# Series resonance of a plasma slab between vacuum sheaths

## Problem and conventions

A model oxygen asher has two plane electrodes of area $A$ at $z=0$ and $z=\ell$. A uniform plasma slab of thickness $d$ occupies $s_1<z<s_1+d$. Vacuum sheaths of thickness $s_1$ and $s_2$ separate it from the electrodes, so that $s=s_1+s_2$ and $\ell=s+d$. The series resonance frequency of this system is required.

The electrons have charge $-e$, mass $m$ and density $n$. They are cold, collisionless, unmagnetised and at rest in equilibrium. Singly charged positive and negative ions are fixed in the slab, with densities that satisfy $n_+-n_-=n$.

SI units are used. All quantities are uniform parallel to the electrodes, and the field is electrostatic, with $z$ component $E$ and potential $\phi$. The voltage across the gap is

$$V=\phi(0)-\phi(\ell)=\int_0^\ell E\,dz .$$

The current $I$ is positive when it flows from the external circuit into the electrode at $z=0$. A **series resonance** is a frequency at which a nonzero current oscillates while $V=0$.

**Answer.**

$$\omega_s=\omega_{pe}\sqrt{\frac{s}{s+d}},\qquad \omega_{pe}^2=\frac{ne^2}{\varepsilon_0 m}. \tag{1}$$

Since $0<s/(s+d)<1$, the resonance lies below the electron plasma frequency $\omega_{pe}$.

## Derivation 1: the zero of the impedance

**Step 1. Response of the plasma.** Let every small oscillating quantity vary as $e^{i\omega t}$. The linearised equation of motion for the electron velocity $u$ is $i\omega m u=-eE$. The conduction current density is therefore

$$J_e=-enu=\frac{ne^2}{i\omega m}E .$$

Adding the displacement current density $i\omega\varepsilon_0E$ gives the total current density

$$J=i\omega\varepsilon_0\varepsilon_pE,\qquad \varepsilon_p=1-\frac{\omega_{pe}^2}{\omega^2}. \tag{2}$$

The sheaths contain no electrons, so their relative permittivity is 1.

**Step 2. Continuity of the total current.** Charge conservation reads $\partial_t\rho+\partial_zJ_e=0$, and Gauss's law reads $\varepsilon_0\partial_zE=\rho$. Eliminating the charge density $\rho$ gives

$$\partial_z\left(J_e+\varepsilon_0\partial_tE\right)=0 .$$

Thus $J$ has the same value in all three layers. The electrode at $z=0$ carries the charge $Q=\varepsilon_0AE(0)$, and $I=dQ/dt$, so this value is $J=I/A$. The field $E_s$ in either sheath and the field $E_p$ in the plasma follow:

$$E_s=\frac{I}{i\omega\varepsilon_0A},\qquad E_p=\frac{I}{i\omega\varepsilon_0\varepsilon_pA}. \tag{3}$$

**Step 3. Impedance.** The voltage is $V=sE_s+dE_p$. With (2) and (3),

$$Z=\frac VI=\frac{1}{i\omega\varepsilon_0A}\left(s+\frac{d}{\varepsilon_p}\right)=\frac{1}{i\omega\varepsilon_0A}\,\frac{(s+d)\,\omega^2-s\,\omega_{pe}^2}{\omega^2-\omega_{pe}^2}. \tag{4}$$

**Step 4. Resonance.** A nonzero current at $V=0$ requires $Z=0$, that is, $\varepsilon_p=-d/s$. Then $\omega_{pe}^2/\omega^2=1+d/s$, whose positive root is

$$\boxed{\omega_s=\omega_{pe}\sqrt{\frac{s}{s+d}}}$$

At this frequency (3) gives $E_p/E_s=-s/d$. The plasma and sheath fields are in antiphase, and their voltages cancel.

**Step 5. Circuit form.** Equation (4) is the impedance of a sheath capacitance $C_s$ in series with the parallel combination of a slab capacitance $C_0$ and an electron inertia inductance $L_p$:

$$C_s=\frac{\varepsilon_0A}{s},\qquad C_0=\frac{\varepsilon_0A}{d},\qquad L_p=\frac{md}{ne^2A}=\frac{1}{\omega_{pe}^2C_0}.$$

Joining the electrodes puts both capacitances across $L_p$, so that $\omega_s^2=1/[L_p(C_s+C_0)]$, which is (1) again.

Write $Z=iX$. By (4) the reactance $X$ is negative (capacitive) for $\omega<\omega_s$, positive (inductive) for $\omega_s<\omega<\omega_{pe}$, and negative for $\omega>\omega_{pe}$. The pole at $\omega_{pe}$ is the parallel resonance of $L_p$ and $C_0$.

## Derivation 2: the Lagrangian of the displaced electron slab

**Step 1. Coordinate.** Join the electrodes by a wire of zero impedance, so that $V=0$ at every instant. Displace all electrons rigidly by $x(t)$ along $z$, with $|x|$ less than each of $d$, $s_1$ and $s_2$. First take $x>0$. The displacement uncovers a layer of charge density $+en$ in $s_1<z<s_1+x$. It also pushes a layer of charge density $-en$ into $s_1+d<z<s_1+d+x$.

**Step 2. Field.** Let $E_0$ be the field at the electrode $z=0$. Integrating Gauss's law from there gives

$$E(z)=E_0+\frac{en}{\varepsilon_0}\,g(z),$$

where

$$g(z)=\begin{cases}0, & 0<z<s_1,\\ z-s_1, & s_1<z<s_1+x,\\ x, & s_1+x<z<s_1+d,\\ s_1+d+x-z, & s_1+d<z<s_1+d+x,\\ 0, & s_1+d+x<z<\ell .\end{cases}$$

The two ramps and the plateau contribute to the integrals of $g$ and $g^2$ as follows:

$$\int_0^\ell g\,dz=2\cdot\frac{x^2}{2}+x(d-x)=xd,$$

$$\int_0^\ell g^2\,dz=2\cdot\frac{x^3}{3}+x^2(d-x)=x^2d-\frac{x^3}{3}.$$

**Step 3. Short-circuit condition.** Setting $\int_0^\ell E\,dz=0$ fixes $E_0$, and with it the field $E_p$ on the plateau:

$$E_0=-\frac{en}{\varepsilon_0}\,\frac{d}{\ell}\,x,\qquad E_p=E_0+\frac{en}{\varepsilon_0}x=\frac{en}{\varepsilon_0}\,\frac{s}{\ell}\,x. \tag{5}$$

**Step 4. Energies.** Charge that passes through the wire moves between equal potentials and exchanges no energy with the circuit. The field energy is therefore the potential energy of the coordinate $x$:

$$U=\frac{\varepsilon_0A}{2}\int_0^\ell E^2dz=\frac{e^2n^2A}{2\varepsilon_0}\left[\int_0^\ell g^2dz-\frac1\ell\left(\int_0^\ell g\,dz\right)^2\right].$$

A negative displacement gives the mirror image of the charge layers, with $s_1$ and $s_2$ exchanged, so $x^3$ becomes $|x|^3$. Using $d-d^2/\ell=sd/\ell$, we obtain for either sign

$$U=\frac{e^2n^2A}{2\varepsilon_0}\left(\frac{sd}{\ell}\,x^2-\frac{|x|^3}{3}\right). \tag{6}$$

The slab contains $nAd$ electrons, all moving with velocity $\dot x$. Their kinetic energy is

$$T=\tfrac12\,mnAd\,\dot x^2 .$$

**Step 5. Equation of motion.** The Euler–Lagrange equation for $T-U$ is

$$mnAd\,\ddot x=-\frac{dU}{dx}=-\frac{e^2n^2A}{\varepsilon_0}\left(\frac{sd}{\ell}\,x-\frac{x|x|}{2}\right).$$

The right side equals the electric force $-enA\int E\,dz$ taken over the displaced electrons, which confirms the choice of potential energy. Division by $mnAd$ gives

$$\ddot x+\omega_{pe}^2\,\frac{s}{\ell}\,x\left(1-\frac{\ell\,|x|}{2sd}\right)=0. \tag{7}$$

**Step 6. Small oscillations.** For $|x|\ll 2sd/\ell$ the bracket tends to 1. Equation (7) then describes a harmonic oscillator of frequency

$$\boxed{\omega_s=\omega_{pe}\sqrt{\frac{s}{\ell}}=\omega_{pe}\sqrt{\frac{s}{s+d}}}$$

**Step 7. Identification of the mode.** The charge on the electrode at $z=0$ is $Q=\varepsilon_0AE_0$. By (5) the wire carries the current

$$I=\frac{dQ}{dt}=-enA\,\frac{d}{\ell}\,\dot x .$$

This current oscillates while $V=0$, so the mode is the series resonance. Equation (5) also gives $E_p/E_0=-s/d$, the field ratio of Derivation 1.

With isolated, uncharged electrodes we would instead have $E_0=0$ and $E_p=enx/\varepsilon_0$, and small oscillations would occur at $\omega_{pe}$. The charges induced on the joined electrodes cancel the fraction $d/\ell$ of this restoring field. That cancellation is the reason why $\omega_s<\omega_{pe}$.

## Values for the model asher

Assume an electron density of 5.0 × 10⁸ cm⁻³, a slab thickness of 30 mm and a total sheath thickness of 20 mm. These are parameters of the model, and the following values are the model's.

| Quantity | Value |
|---|---|
| Plasma frequency $\omega_{pe}/2\pi$ | 201 MHz |
| Ratio $\omega_s/\omega_{pe}$ | 0.632 |
| Series resonance $\omega_s/2\pi$ | 127 MHz |
| Permittivity at resonance, $-d/s$ | −1.50 |
| Field ratio at resonance, $-s/d$ | −0.667 |

The resonance frequency is 9.36 times a drive frequency of 13.56 MHz, so the model discharge is capacitive at that drive.

Dropping the displacement current in the slab amounts to omitting $C_0$. It gives $1/\sqrt{L_pC_s}=\omega_{pe}\sqrt{s/d}$, which exceeds (1) by the factor $\sqrt{1+s/d}$. For the thick sheaths of this model that shortcut yields 164 MHz, which is 29 % too high.

How thin must the sheaths be for the shortcut to hold? The plot shows the resonance frequency from (1) and from the shortcut against the total sheath thickness $s$, with $n$ fixed at 5.0 × 10⁸ cm⁻³ and $d$ at 30 mm. The curves agree only for $s\ll d$: the shortcut crosses the plasma frequency of 201 MHz at $s=d$, whereas the full result stays below it at every thickness.

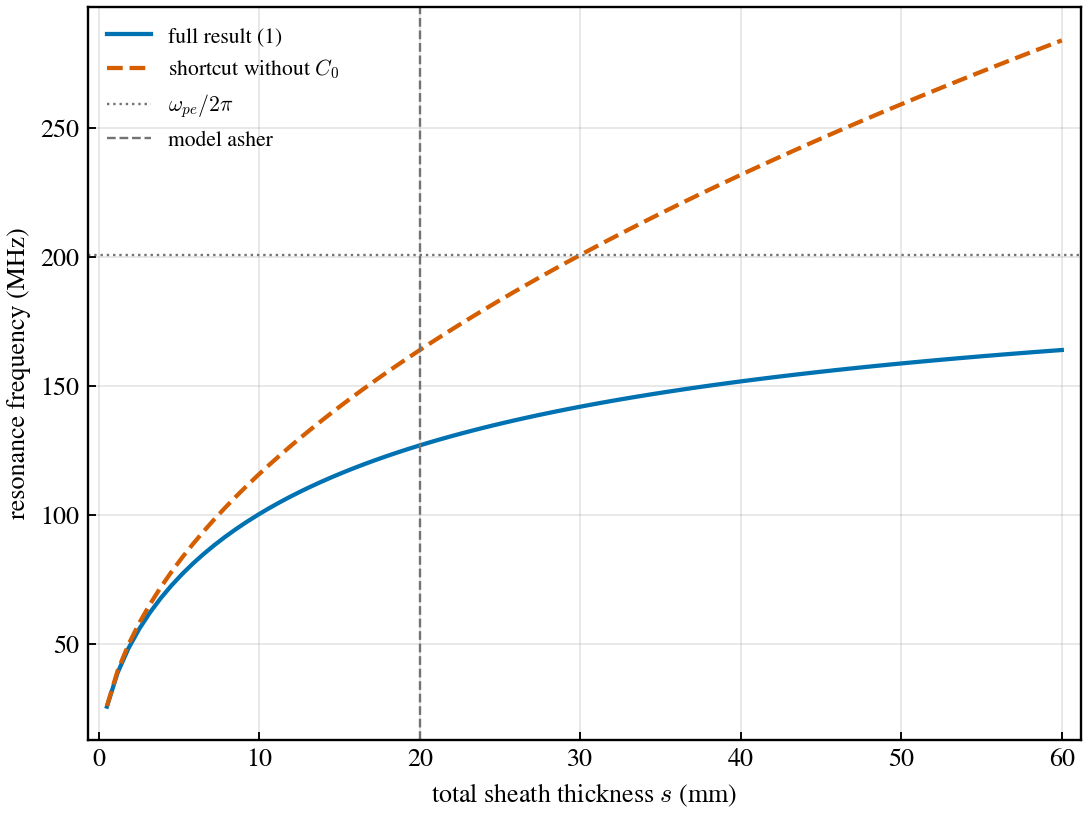

## What each route assumes

**Premises shared by both routes**

- The geometry is planar and one-dimensional, and the field is electrostatic.
- The slab is uniform, has sharp edges and is neutral in equilibrium.
- The electrons are cold, collisionless and unmagnetised, so the electric force is the sole force on them.
- The ions are fixed. They set the neutralising background, and the density in (1) is that of the electrons, not $n_+$.
- The sheaths are vacuum layers in equilibrium, and no particles reach the electrodes.

**Derivation 1**

- The response is linearised from the start, and the time dependence is harmonic.
- The layer thicknesses keep their equilibrium values. The motion of the slab edges enters as surface charges, through the jump between $E_s$ and $E_p$.
- The plasma is described by the local permittivity (2). For $\omega\neq\omega_{pe}$, uniform electron motion is a consequence, since $J$ and $\varepsilon_p$ are both uniform in the slab and $\varepsilon_p\neq0$.
- No external circuit is specified. The impedance (4) belongs to the gap itself and describes the driven response as well as the resonance.

This route also allows the premise of fixed ions to be tested. A cold, collisionless ion species of density $n_j$ and mass $M_j$ in the slab adds $-n_je^2/(\varepsilon_0M_j\omega^2)$ to $\varepsilon_p$, by the argument of Step 1. With $\eta=n_-/n$, the quantity $\omega_{pe}^2$ is replaced by $\omega_{pe}^2(1+\delta)$, where

$$\delta=(1+\eta)\frac{m}{M_+}+\eta\,\frac{m}{M_-}.$$

Take O₂⁺ of mass 32 amu, O⁻ of mass 16 amu and an assumed ratio $\eta$ of 10. The model's resonance then rises by the fraction $\sqrt{1+\delta}-1$, which is 2.7 × 10⁻⁴.

**Derivation 2**

- The electrodes are joined by a wire without resistance or inductance, so $T+U$ is conserved and the wire adds nothing to either energy.
- The electrons move as one rigid body. Neither a permittivity nor a harmonic time dependence is presupposed.
- The amplitude is taken small at the end. By (7), the ratio of the nonlinear to the linear restoring force on the rigid slab is $\ell|x|/(2sd)$ in magnitude. For an assumed displacement of 0.2 mm in the model asher it is 0.83 %.

The premise of rigid motion does not restrict the linear result. For a small displacement $\xi(z,t)$ with slab average $\bar\xi$, Gauss's law gives $E=E_0+en\xi/\varepsilon_0$ in the slab, and $V=0$ gives $E_0=-end\,\bar\xi/(\varepsilon_0\ell)$. Newton's law becomes

$$\ddot\xi=-\omega_{pe}^2\left(\xi-\frac{d}{\ell}\,\bar\xi\right).$$

Averaging over the slab shows that $\bar\xi$ oscillates at $\omega_s$. The remainder $\xi-\bar\xi$ oscillates at $\omega_{pe}$ and leaves $E_0$ unchanged, so it drives no current in the wire. The external current is thus carried by the rigid part of the motion, at the frequency (1).